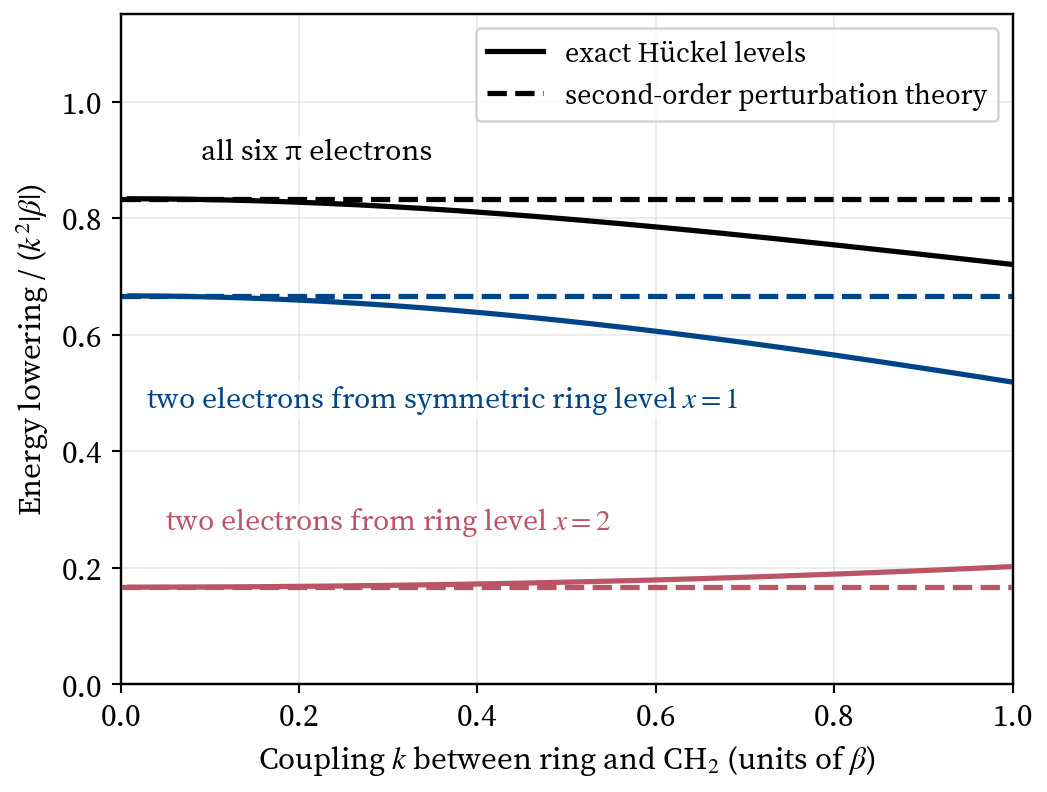

**Figure 1.** π-energy lowering of the benzyl cation relative to benzene plus an empty CH₂ p orbital, divided by $k^2|\beta|$, in the Hückel model. Ring levels have energy $\alpha+x\beta$, with $\alpha$ the carbon p-orbital energy and $\beta<0$ the ring coupling; $k=1$ is the planar cation. The remaining two electrons, in the antisymmetric $x=1$ level, do not couple to CH₂.

Second-order perturbation theory lets each filled ring level interact with the empty p orbital at fixed energy spacing. Its lowering grows as $k^2$, so the dashed lines are flat, and any slope in a solid curve comes from higher orders.

At $k=1$, the blue pair is separated by about 0.15. The salmon pair is separated by only about 0.04, with its solid and dashed lines in the opposite order. The two errors therefore partly cancel, leaving the gap between the black lines: about 15% of the exact total, against nearly 30% for the blue contribution alone.

The signs have different origins. The symmetric $x=1$ level moves away from the p orbital as they mix, which weakens further stabilization. The $x=2$ level gains extra stabilization mainly because the p orbital also links it to the symmetric $x=1$ level, which pushes it down.